# Optimum mass at the density-of-states bottleneck

**Result.** In a ballistic, fully gate-controlled sheet at zero temperature and in saturation, with fixed overdrive, the current is largest at the mass

$$m^*=\frac{\pi\hbar^2C}{g\,q^2}.$$

Here $C$ is the insulator capacitance per area, $g$ the number of valleys without the spin factor, and $q>0$ the elementary charge. At $m^*$ the equilibrium quantum capacitance of the sheet equals $C$.

## 1. Premises and conventions

1. **Band.** Electrons occupy one subband with $g$ equivalent valleys, twofold spin degeneracy and an isotropic parabolic mass $m$. With $\mathbf k$ measured from the valley minimum, the energy at the barrier top is $\varepsilon_0+\tfrac12\,\hbar^2k^2/m$.
2. **Transport.** The current flows along $x$. The sheet is wide and uniform along $y$. There is no scattering and no tunnelling, and every electron that reaches the barrier top from a contact crosses it.
3. **Contacts.** Both are ideal reservoirs at zero temperature. The source has Fermi level $\mu_S$, the drain $\mu_D=\mu_S-qV_D$. Voltages are measured from the source.
4. **Gate control.** The potential $\phi$ at the barrier top depends on the gate voltage and the local electron charge, and not on the drain voltage. It is uniform across the sheet thickness.
5. **Subband edge.** $\varepsilon_0=\varepsilon_c-q\phi$, where $\varepsilon_c$ does not change with the electron density.
6. **Comparison.** The mass varies while $C$, $g$ and the overdrive $V$ stay fixed.

The electron density per area at the barrier top is $n$. The current per width is $J$, taken as a positive magnitude.

## 2. Overdrive and Fermi energy

The charge on the gate side of the insulator balances the electrons:

$$qn=C\,(V_G-V_0-\phi).$$

The constant $V_0$ collects the work-function difference and any fixed charge.

Define threshold as the gate voltage $V_T$ at which the subband edge meets $\mu_S$. At zero temperature $n=0$ there, so the potential at threshold is $\phi_T=V_T-V_0$. Let

$$E=\mu_S-\varepsilon_0$$

be the source Fermi energy above the subband edge. Since $E=0$ at threshold, premise 5 gives $E=q(\phi-\phi_T)$. With $V=V_G-V_T$, the charge balance becomes

$$V=\frac{E}{q}+\frac{qn}{C}. \tag{1}$$

The first term fills the band; the second drops across the insulator. A change of $\varepsilon_c$ with mass shifts $V_T$ and leaves (1) unchanged, because $V$ is measured from threshold.

## 3. Which states are filled

At the barrier top, states with $k_x>0$ come from the source and are filled up to $\mu_S$. States with $k_x<0$ come from the drain and are filled up to $\mu_D$. The latter are empty if $\mu_D\le\varepsilon_0$, that is, if

$$qV_D\ge E.$$

This is the saturation condition. For $V>0$ we have $n>0$, so (1) gives $E<qV$. Hence $V_D\ge V$ suffices for every mass.

The filled region is therefore a half disk of radius $k_F=\sqrt{2mE}/\hbar$. The density of states in $\mathbf k$ space, per area of the sheet and with both spins, is $g/(2\pi^2)$. Thus

$$n=\frac{g}{2\pi^2}\int_{-\pi/2}^{\pi/2}d\theta\int_0^{k_F}k\,dk
=\frac{g k_F^2}{4\pi}
=\frac{g m}{2\pi\hbar^2}\,E. \tag{2}$$

In equilibrium the full disk is filled, and the density is twice as large:

$$n_{\rm eq}=\frac{gm}{\pi\hbar^2}E .$$

The equilibrium quantum capacitance is

$$C_Q=q^2\frac{dn_{\rm eq}}{dE}=\frac{g\,m\,q^2}{\pi\hbar^2}. \tag{3}$$

In saturation the corresponding derivative is

$$q^2\frac{dn}{dE}=\frac{C_Q}{2}.$$

This factor of two decides which capacitance appears in the final condition.

## 4. Self-consistent charge

Introduce the ratio

$$x=\frac{C_Q}{C}=\frac{g\,m\,q^2}{\pi\hbar^2C}=\frac{m}{m^*}.$$

At fixed $g$ and $C$, $x$ is the mass in units of $m^*$. Equation (2) reads $qn=(C_Q/2)(E/q)$, so

$$\frac{qn}{C}=\frac{x}{2}\,\frac{E}{q}.$$

Insert this in (1):

$$V=\frac{E}{q}\left(1+\frac{x}{2}\right)
\quad\Longrightarrow\quad
E=\frac{2qV}{2+x},\qquad
qn=CV\,\frac{x}{2+x}. \tag{4}$$

A heavier mass raises the charge and lowers the Fermi energy. The charge approaches $CV$ as $x\to\infty$.

## 5. Current

Each filled state contributes its velocity $v_x=\hbar k\cos\theta/m$:

$$J=q\,\frac{g}{2\pi^2}\int_{-\pi/2}^{\pi/2}d\theta\int_0^{k_F}k\,dk\;\frac{\hbar k\cos\theta}{m}.$$

The angular integral of $\cos\theta$ is two, and the radial integral of $k^2$ is $k_F^3/3$. Hence

$$J=\frac{q g\hbar k_F^3}{3\pi^2m}. \tag{5}$$

Dividing by $qn$ from (2) gives the mean injection velocity

$$\bar v=\frac{J}{qn}=\frac{4}{3\pi}\,\frac{\hbar k_F}{m}
=\frac{4}{3\pi}\sqrt{\frac{2E}{m}}. \tag{6}$$

Now use (4) and $m=xm^*$:

$$\bar v=\frac{4}{3\pi}\sqrt{\frac{4qV}{m^*\,x(2+x)}}
=\frac{8}{3\pi}\sqrt{\frac{qV}{m^*}}\;\frac{1}{\sqrt{x(2+x)}}.$$

Multiplication by $qn$ from (4) yields

$$J=\frac{8}{3\pi}\,CV\sqrt{\frac{qV}{m^*}}\;F(x),\qquad
F(x)=\frac{x^{1/2}}{(2+x)^{3/2}}. \tag{7}$$

The prefactor contains $m^*$, which depends on $g$ and $C$ but not on the actual mass $m$. The whole mass dependence is in $F$.

## 6. The maximum

Differentiate the logarithm:

$$\frac{d\ln F}{dx}=\frac{1}{2x}-\frac{3}{2(2+x)}
=\frac{1-x}{x(2+x)}. \tag{8}$$

For $x>0$ the denominator is positive. $F$ therefore rises for $x<1$ and falls for $x>1$. The point $x=1$ is the single maximum over all positive masses:

$$\boxed{\,m=m^*=\frac{\pi\hbar^2C}{g\,q^2}
\quad\Longleftrightarrow\quad C_Q=C\,}$$

Since $F(1)=3^{-3/2}$, the peak current is

$$J_{\max}=\frac{8}{9\sqrt3\,\pi}\,CV\sqrt{\frac{qV}{m^*}}
=\frac{8}{9\sqrt3\,\pi^{3/2}}\,\frac{qV}{\hbar}\sqrt{g\,q\,C\,V}. \tag{9}$$

The second form follows by inserting $m^*$.

## 7. Reading the result

**Charge against velocity.** Equations (4) and (6) give the logarithmic slopes

$$\frac{d\ln n}{d\ln m}=\frac{2}{2+x},\qquad
\frac{d\ln\bar v}{d\ln m}=-\frac{1+x}{2+x}.$$

Their sum is $(1-x)/(2+x)$. At $x=1$ the slopes are $+2/3$ and $-2/3$: the relative gain in charge cancels the relative loss in velocity. For a lighter mass the missing charge costs more current than the added velocity returns. This is the density-of-states bottleneck.

Density and mean velocity are compared with their product, the current, in the figure, which shows each relative to its value at $m^*$ as the mass varies at fixed $C$, $g$ and $V$. The density rises and the velocity falls throughout, while the current peaks where the three curves meet, at $m=m^*$.

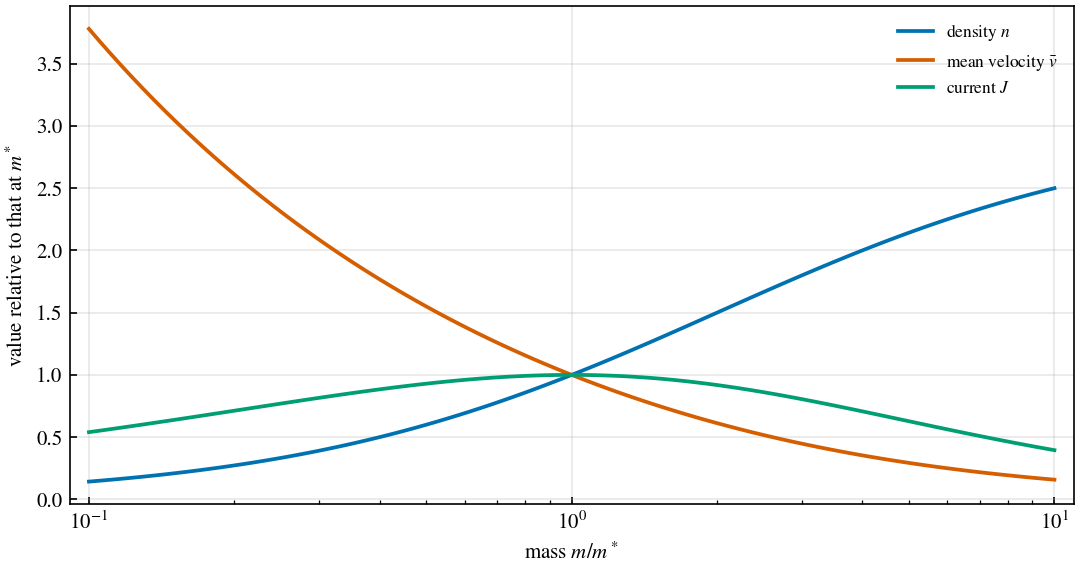

**Division of the overdrive.** At the optimum, (4) gives

$$E=\tfrac23\,qV,\qquad qn=\tfrac13\,CV.$$

Two thirds of the overdrive fills the band and one third drops across the insulator. The gate capacitance per area at the barrier top is

$$\frac{d(qn)}{dV}=\frac{x}{2+x}\,C=\frac{C}{3}\quad\text{at }x=1.$$

This is the series combination of $C$ with the saturation value $C_Q/2=C/2$. Equating $C_Q/2$ to $C$ instead would give $x=2$, twice the optimum mass.

**Overdrive.** $V$ does not enter $m^*$. At fixed mass $J\propto V^{3/2}$, so the transconductance per width is $dJ/dV=\tfrac32\,J/V$. At fixed overdrive it peaks at the same mass.

**Shape of the peak.** The ratio to the maximum is

$$\frac{J}{J_{\max}}=\sqrt{\frac{27x}{(2+x)^3}}. \tag{10}$$

Near $x=1$, (8) becomes $d\ln F/dx\simeq(1-x)/3$. Integration gives, to second order,

$$\frac{J}{J_{\max}}\simeq1-\frac{(x-1)^2}{6}.$$

**Mass and valley number are different variables.** Now hold $m$ fixed and treat $g$ as continuous. Equation (5), with $E$ from (4), gives

$$J\propto\frac{g}{(2+x)^{3/2}}\propto\frac{x}{(2+x)^{3/2}},$$

because $x\propto g$. The logarithmic derivative is

$$\frac1x-\frac{3}{2(2+x)}=\frac{4-x}{2x(2+x)}.$$

This optimum lies at $C_Q=4C$. An added valley supplies states without raising the mass in (6), so the balance shifts to a larger quantum capacitance. The condition $C_Q=C$ belongs to a variation of mass at fixed $g$.

If the mass is instead set to $m^*$ for each $g$, (9) gives $J_{\max}\propto\sqrt{gC}$.

## 8. Illustration: two-valley silicon sheet

Take a model silicon sheet with 2 equivalent valleys and the premises of Section 1. Two gates at equal potential face it, one on each side. Each insulator is 1 nm thick and has an assumed relative permittivity $\kappa=$ 4. The two sides add in parallel:

$$C=\frac{2\kappa\varepsilon_0}{t}.$$

This gives $C=$ 0.0708 F/m². The optimum mass follows from the boxed result. Its value is 0.0529 $m_e$, with $m_e$ the free-electron mass.

Set the overdrive to 0.3 V and the drain voltage to 0.6 V. Since $V_D>V$, the saturation condition holds for every mass. For comparison, take a second sheet with the same $C$, $g$ and $V$ and an assumed isotropic mass of 0.2 $m_e$. Its ratio is $x=$ 3.78. Equations (4), (6) and (7) give:

| Quantity | Optimum mass | Assumed heavier mass |
|---|---:|---:|
| $m/m_e$ | 0.0529 | 0.2 |
| $E$ (eV) | 0.200 | 0.104 |
| $n$ (cm⁻²) | 4.42 × 10¹² | 8.67 × 10¹² |
| $\bar v$ (m/s) | 4.89 × 10⁵ | 1.81 × 10⁵ |
| $J$ (A/m) | 3470 | 2520 |

The heavier sheet holds 1.96 times the charge, but its mean velocity is 0.371 times that at the optimum. The product of these factors is the current ratio, 0.727, in agreement with (10). These values belong to the model sheet with its assumed permittivity and masses.